\section*{Photoquenching of an EL2-type metastable centre: inversion of its transients}

\subsection*{Model and result}

A model EL2-type centre in GaAs$_{1-x}$P$_x$ of low P content has three states: normal neutral, normal ionised and metastable. Their fractions of the total concentration are $n_0$, $n_+$ and $m$, with $n_0+n_++m=1$. Light of photon flux density $\Phi$ drives three transitions. The neutral state loses an electron to the conduction band at the rate $\sigma_n\Phi$, the ionised state takes one from the valence band at $\sigma_p\Phi$, and the neutral state passes to the metastable one at $\sigma^*\Phi$. The metastable state returns to the neutral one thermally at the rate
\begin{equation}
r(T)=\nu\,e^{-E_b/kT}.
\end{equation}

The premises are these. The flux is uniform in the sample. Free carriers are not recaptured by the centre. The normal states exchange no carriers thermally, and light does not empty the metastable state. The cross sections and $\nu$ do not depend on temperature in the interval used, and all centres share one barrier $E_b$ until the last section. Ionisation is fast, so that $\sigma^*\Phi$ and $r$ are small against $S=(\sigma_n+\sigma_p)\Phi$. At the start of illumination all centres are normal and neutral.

\textbf{Kinetics.} After the fast stage the normal centres are neutral with the fraction $f_0$, and the metastable fraction grows as
\begin{equation}
m(t)=m_\infty\left(1-e^{-\Gamma t}\right),\quad \Gamma=g+r,\quad m_\infty=\frac{g}{g+r},
\end{equation}
\begin{equation}
g=\sigma^*\Phi f_0,\qquad f_0=\frac{\sigma_p}{\sigma_n+\sigma_p}.
\end{equation}
The quenching temperature $T_q$ is defined by $m_\infty=1/2$, which gives
\begin{equation}
kT_q=\frac{E_b}{\ln(\nu/g)} .
\end{equation}

\textbf{Inversion.} Let $\beta=1/kT$. The saturated fractions alone fix $E_b$ and $T_q$, through the straight line
\begin{equation}
y\equiv\ln\frac{1-m_\infty}{m_\infty}=A-E_b\beta,\qquad A=\ln\frac{\nu}{g},\qquad \frac{1}{kT_q}=\frac{A}{E_b}.
\end{equation}
The rates then supply the scale, $g=\Gamma m_\infty$ and $\nu=g\,e^{A}$. The ionised fraction $P$ at the end of the fast stage and the rate $S$ of that stage supply the cross sections:
\begin{equation}
f_0=1-P,\quad \sigma_n=\frac{PS}{\Phi},\quad \sigma_p=\frac{(1-P)S}{\Phi},\quad \sigma^*=\frac{g}{\Phi(1-P)} .
\end{equation}

\subsection*{Readings and problem}

The following readings were made for this exercise and rounded as data are. They stand for calibrated transients of the model centre at a P fraction $x=0.03$ and a flux density $\Phi=1000\,\mathrm{nm^{-2}\,s^{-1}}$.

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $\Gamma$ (s$^{-1}$) & $m_\infty$\\ \hline
$120$ & $0.0343$ & $0.889$\\
$124$ & $0.0391$ & $0.757$\\
$128$ & $0.0561$ & $0.539$\\
$132$ & $0.0897$ & $0.336$\\
$136$ & $0.172$ & $0.176$
\end{tabular}
\end{center}

The fast stage gave $P=0.62$ and $S=16.2\,\mathrm{s^{-1}}$. Errors are quoted as standard deviations and include rounding. Each rate has a relative error $s_\Gamma=2\,\%$, each fraction an absolute error $s_m=0.01$, and the flux density a relative error $s_\Phi=5\,\%$. All these errors are independent. Temperatures are taken as exact at first.

\textbf{Problem.} Find $E_b$, $\nu$, $\sigma_n$, $\sigma_p$, $\sigma^*$ and $T_q$ with their errors. Predict $T_q$ for a flux density $10$ times as large.

\subsection*{Solution}

Write $y_i$ for the value of $y$ at the $i$th temperature. Its weight is the inverse of its variance,
\begin{equation}
w_i=\left[\frac{m_i(1-m_i)}{s_m}\right]^2,\qquad W=\sum_i w_i .
\end{equation}
With the weighted means $\bar\beta=\sum w_i\beta_i/W$ and $\bar y=\sum w_iy_i/W$, the estimates are
\begin{equation}
E_b=-\frac1D\sum_i w_i(\beta_i-\bar\beta)y_i,\quad D=\sum_i w_i(\beta_i-\bar\beta)^2,\quad A=\bar y+E_b\bar\beta .
\end{equation}
The readings give $\bar\beta=90.1\,\mathrm{eV^{-1}}$ and $A=28.8$. The weighted sum of squared residuals is $0.80$ for three degrees of freedom, so the line describes the fractions within their errors.

Each temperature also gives a value $\Gamma_im_i$ of the same quantity $g$. Its logarithm has the variance $v_i=s_\Gamma^2+(s_m/m_i)^2$, and the weighted mean is
\begin{equation}
\ln g=\sum_i u_i\ln(\Gamma_i m_i),\qquad u_i=\frac{1/v_i}{\sum_j 1/v_j}.
\end{equation}
It yields $g=0.0301\,\mathrm{s^{-1}}$ with a relative error of $1.3\,\%$. The inferred parameters are as follows.

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\ \hline
$E_b$ (meV) & $320$ & $8.0$\\
$\nu$ (ns$^{-1}$) & $96$ & factor $2.1$\\
$T_q$ (K) & $128.78$ & $0.11$\\
$f_0$ & $0.38$ & $0.01$\\
$\sigma_n$ (\AA$^2$) & $1.00$ & $0.056$\\
$\sigma_p$ (\AA$^2$) & $0.616$ & $0.037$\\
$\sigma^*$ (pm$^2$) & $79.3$ & $4.6$
\end{tabular}
\end{center}

At $10$ times the flux density the predicted quenching temperature is $140.0\,\mathrm{K}$, with a standard error of $0.33\,\mathrm{K}$.

The plot below shows the saturated fraction $m_\infty$ against temperature at the flux density used, $\Phi=1000\,\mathrm{nm^{-2}\,s^{-1}}$, and at $10$ times this value, with $E_b$, $\nu$ and the cross sections held at their inferred values. The readings follow the first curve, and each curve crosses $m_\infty=1/2$ at its quenching temperature. The larger flux density moves this crossing to a higher temperature.

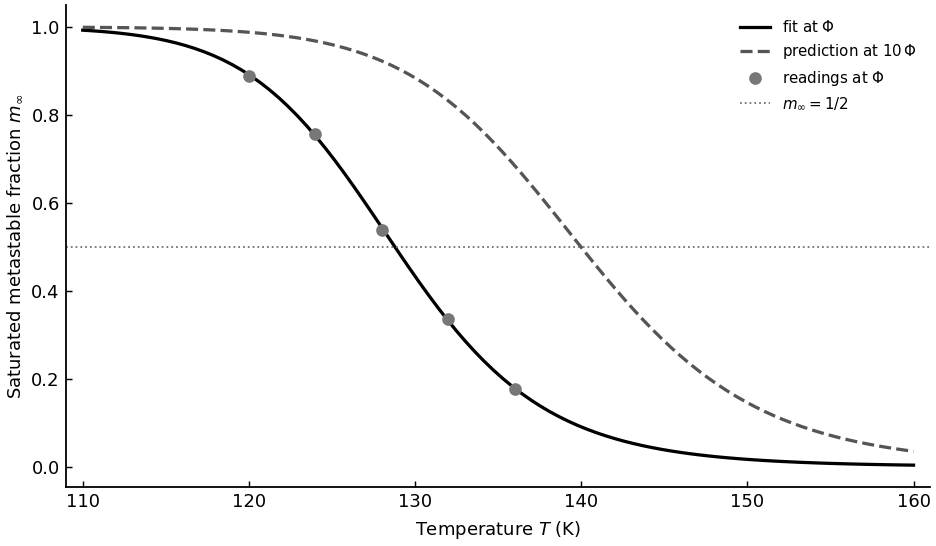

\subsection*{Proof of the kinetics}

During the fast stage $m$ is still zero and $n_0=1-n_+$. The balance of the ionised state,
\begin{equation}
\dot n_+=\sigma_n\Phi(1-n_+)-\sigma_p\Phi n_+ ,
\end{equation}
has the solution $n_+=P(1-e^{-St})$ with $P=\sigma_n/(\sigma_n+\sigma_p)$. Hence $f_0=1-P$, and multiplying $P$ and $1-P$ by $S/\Phi$ returns $\sigma_n$ and $\sigma_p$.

On the slow scale the normal centres, a fraction $1-m$ of all, keep this division. Then $n_0=f_0(1-m)$, and
\begin{equation}
\dot m=\sigma^*\Phi n_0-rm=g(1-m)-rm .
\end{equation}
With $m(0)=0$ the solution is the exponential stated above. Its limit and rate give $\Gamma m_\infty=g$ and $(1-m_\infty)/m_\infty=r/g$. The logarithm of the second relation is the straight line for $y$. At $T_q$ one has $y=0$, that is, $r=g$.

The fast-ionisation premise touches the two readings of the slow stage differently. Without that premise, elimination of $n_+$ leaves
\begin{align}
\dot n_0&=-(S+\sigma^*\Phi)n_0+(r-\sigma_p\Phi)m+\sigma_p\Phi,\\
\dot m&=\sigma^*\Phi n_0-rm .
\end{align}
In the steady state the second line gives $\sigma^*\Phi n_0=rm$. The first then reduces to $Sn_0=\sigma_p\Phi(1-m)$, or $n_0=f_0(1-m)$. The formula for $m_\infty$ thus holds for any ratio of the rates, and so do the values of $E_b$ and $T_q$ that follow from it.

The two decay rates of the linear system, $\lambda_s$ (slow) and $\lambda_f$ (fast), obey
\begin{equation}
\lambda_s+\lambda_f=S+\sigma^*\Phi+r,\qquad \lambda_s\lambda_f=S(g+r).
\end{equation}
Elimination of $\lambda_f$ gives $\lambda_s=S(g+r)/(S+\sigma^*\Phi+r-\lambda_s)$. Insert the leading value $\lambda_s=g+r$ on the right and expand in $1/S$:
\begin{equation}
\lambda_s\simeq(g+r)(1-\varepsilon),\qquad \varepsilon=\frac{\sigma^*(1-f_0)}{\sigma_n+\sigma_p}.
\end{equation}
The inferred cross sections give $\varepsilon=0.30\,\%$. The slow rate, and with it $g$ and $\nu$, is read low by this fraction, which is smaller than the statistical error of $g$.

\subsection*{Proof of the estimates and their errors}

A small error $\delta m_i$ shifts the ordinate by
\begin{equation}
\delta y_i=-\frac{\delta m_i}{m_i(1-m_i)},
\end{equation}
so that $y_i$ has the variance $1/w_i$ to first order. The weights are evaluated at the readings and then held fixed. The line may be written $y=a-E_b(\beta-\bar\beta)$. In the sum
\begin{equation}
\sum_i w_i\left[y_i-a+E_b(\beta_i-\bar\beta)\right]^2
\end{equation}
the product term of $a$ and $E_b$ vanishes, because $\sum w_i(\beta_i-\bar\beta)=0$. The minimum therefore lies at $a=\bar y$ and at the stated $E_b$. Both are linear in the $y_i$, which gives
\begin{equation}
\mathrm{var}\,\bar y=\frac1W,\qquad \mathrm{var}\,E_b=\frac1D,\qquad \mathrm{cov}(\bar y,E_b)=0 .
\end{equation}
From $A=\bar y+E_b\bar\beta$ follow
\begin{equation}
\mathrm{var}\,A=\frac1W+\frac{\bar\beta^2}{D},\qquad \mathrm{cov}(A,E_b)=\frac{\bar\beta}{D}.
\end{equation}

\textbf{Quenching temperature.} Let the flux density be $\rho\Phi$, with the ratio $\rho$ known exactly. Then $g$ becomes $\rho g$, and the condition $r=\rho g$ reads $y=\ln\rho$ on the line measured at $\Phi$. Its solution is
\begin{equation}
\beta_q(\rho)=\bar\beta+\frac{\bar y-\ln\rho}{E_b}.
\end{equation}
The differential is $\delta\beta_q=[\delta\bar y-(\beta_q-\bar\beta)\delta E_b]/E_b$. Since $\bar y$ and $E_b$ are uncorrelated and $\delta T_q/T_q=-\delta\beta_q/\beta_q$,
\begin{equation}
s(T_q)=\frac{T_q}{E_b\beta_q}\sqrt{\frac1W+\frac{(\beta_q-\bar\beta)^2}{D}} .
\end{equation}
At $\rho=1$ the point $\beta_q$ lies close to $\bar\beta$, with a distance of $0.035\,\mathrm{eV^{-1}}$, and the second term is smaller than the first. At $\rho=10$ the distance is $7.2\,\mathrm{eV^{-1}}$, and the error of the barrier enters with this lever.

If the errors of $A$ and $E_b$ were combined as though independent, the error of $T_q$ at $\rho=1$ would come out as $4.5\,\mathrm{K}$, more than ten times the correct value. The covariance removes the difference: a steeper line through the same central point has a larger intercept, and the two changes cancel in $A/E_b$.

\textbf{Attempt frequency.} The fractions enter $\ln\nu=\ln g+A$ twice. The intercept is $A=\sum a_iy_i$ with
\begin{equation}
a_i=w_i\left[\frac1W-\frac{\bar\beta(\beta_i-\bar\beta)}{D}\right].
\end{equation}
Collecting the coefficients of each independent reading gives
\begin{equation}
\mathrm{var}\ln\nu=s_\Gamma^2\sum_iu_i^2+s_m^2\sum_i\left[\frac{u_i}{m_i}-\frac{a_i}{m_i(1-m_i)}\right]^2 .
\end{equation}
Its root is $0.72$, and the exponential of this number is the factor in the table. The extrapolation from $\bar\beta$ to $\beta=0$ dominates it: the error of $A$ alone is $0.72$.

\textbf{Cross sections.} The variance of $\ln g$ is $(\sum_i1/v_i)^{-1}$. The logarithms of the formulas for the cross sections give
\begin{align}
\left(\frac{s(\sigma_n)}{\sigma_n}\right)^2&=\frac{s_m^2}{P^2}+s_\Gamma^2+s_\Phi^2,\\
\left(\frac{s(\sigma_p)}{\sigma_p}\right)^2&=\frac{s_m^2}{(1-P)^2}+s_\Gamma^2+s_\Phi^2,\\
\left(\frac{s(\sigma^*)}{\sigma^*}\right)^2&=\frac{s_m^2}{(1-P)^2}+\mathrm{var}\ln g+s_\Phi^2 .
\end{align}
The flux error is common to the three and cancels in their ratios. It does not enter $E_b$, $\nu$, or $T_q$ at the flux used, since none of these estimates contains $\Phi$.

\subsection*{Errors common to all temperatures}

Suppose that all saturated fractions are read too high by the same factor $1+\kappa$. To first order $\delta y_i=-\kappa/(1-m_i)$, and the estimate of the barrier shifts by
\begin{equation}
\delta E_b=\frac{\kappa}{D}\sum_i\frac{w_i(\beta_i-\bar\beta)}{1-m_i}.
\end{equation}
For an assumed $\kappa=1\,\%$ the shift is $5.3\,\mathrm{meV}$. Repeating the set does not average it out, because the shift is the same each time.

A thermometer whose scale is wrong by a common factor acts more simply. If the true temperatures are $(1+\tau)T_i$, all true $\beta_i$ are smaller by $1/(1+\tau)$. The line through the same $y_i$ then has a slope larger by $1+\tau$ and an unchanged intercept. The true $E_b$ and $T_q$ exceed the estimates by the factor $1+\tau$, while $\nu$ is unaffected.

\subsection*{Where to measure}

The weight $w$ is largest at $m_\infty=1/2$, so fractions near $T_q$ fix the position of the line best. Its slope needs distance as well. Take two readings at the ordinates $y$ and $-y$. Then $\bar\beta=\beta_q$, and with $m_\infty(1-m_\infty)=1/[4\cosh^2(y/2)]$
\begin{equation}
D=\frac{2}{s_m^2E_b^2}\,\frac{y^2}{16\cosh^4(y/2)} .
\end{equation}
Setting the derivative of $\ln D$ to zero gives $y\tanh(y/2)=1$, with the positive root $y=1.54$. The barrier is thus obtained with the least error from the fractions $0.18$ and $0.82$. For the inferred parameters they occur at $136\,\mathrm{K}$ and $122\,\mathrm{K}$.

\subsection*{Spread of barriers in the alloy}

Let the barrier now vary from centre to centre with the P atoms nearby. The model takes a normal distribution with mean $E_b$ and standard deviation $s_b$, and a common $\nu$ and $g$. A centre with barrier $E_b+\eta$ has the ordinate $y-\eta\beta$. At $\beta_q$, where $y=0$ for the mean barrier, deviations $\eta$ and $-\eta$ give fractions that add to one. The averaged fraction is therefore still $1/2$, and $T_q$ is unchanged.

The slope does change. With $F(y)=1/(1+e^y)$,
\begin{equation}
\frac{d\langle m_\infty\rangle}{d\beta}\bigg|_{\beta_q}=-\left\langle(E_b+\eta)F'(-\eta\beta_q)\right\rangle=-E_b\left\langle F'(\eta\beta_q)\right\rangle ,
\end{equation}
because $F'$ is even and the term with the factor $\eta$ averages to zero. The expansion $F'(z)=-1/4+z^2/16+\dots$ and the relation $dy/d\beta=-4\,d\langle m_\infty\rangle/d\beta$ at the midpoint yield the apparent barrier
\begin{equation}
E_{\rm app}\simeq E_b\left[1-\frac14\left(\frac{s_b}{kT_q}\right)^2\right].
\end{equation}
Disorder thus lowers the barrier read from the midpoint slope. The reduction equals one standard error $s(E_b)$ when
\begin{equation}
s_b=2kT_q\sqrt{\frac{s(E_b)}{E_b}} ,
\end{equation}
which is $3.5\,\mathrm{meV}$ for the present readings. To this order, a larger spread shifts the apparent barrier by more than its statistical error.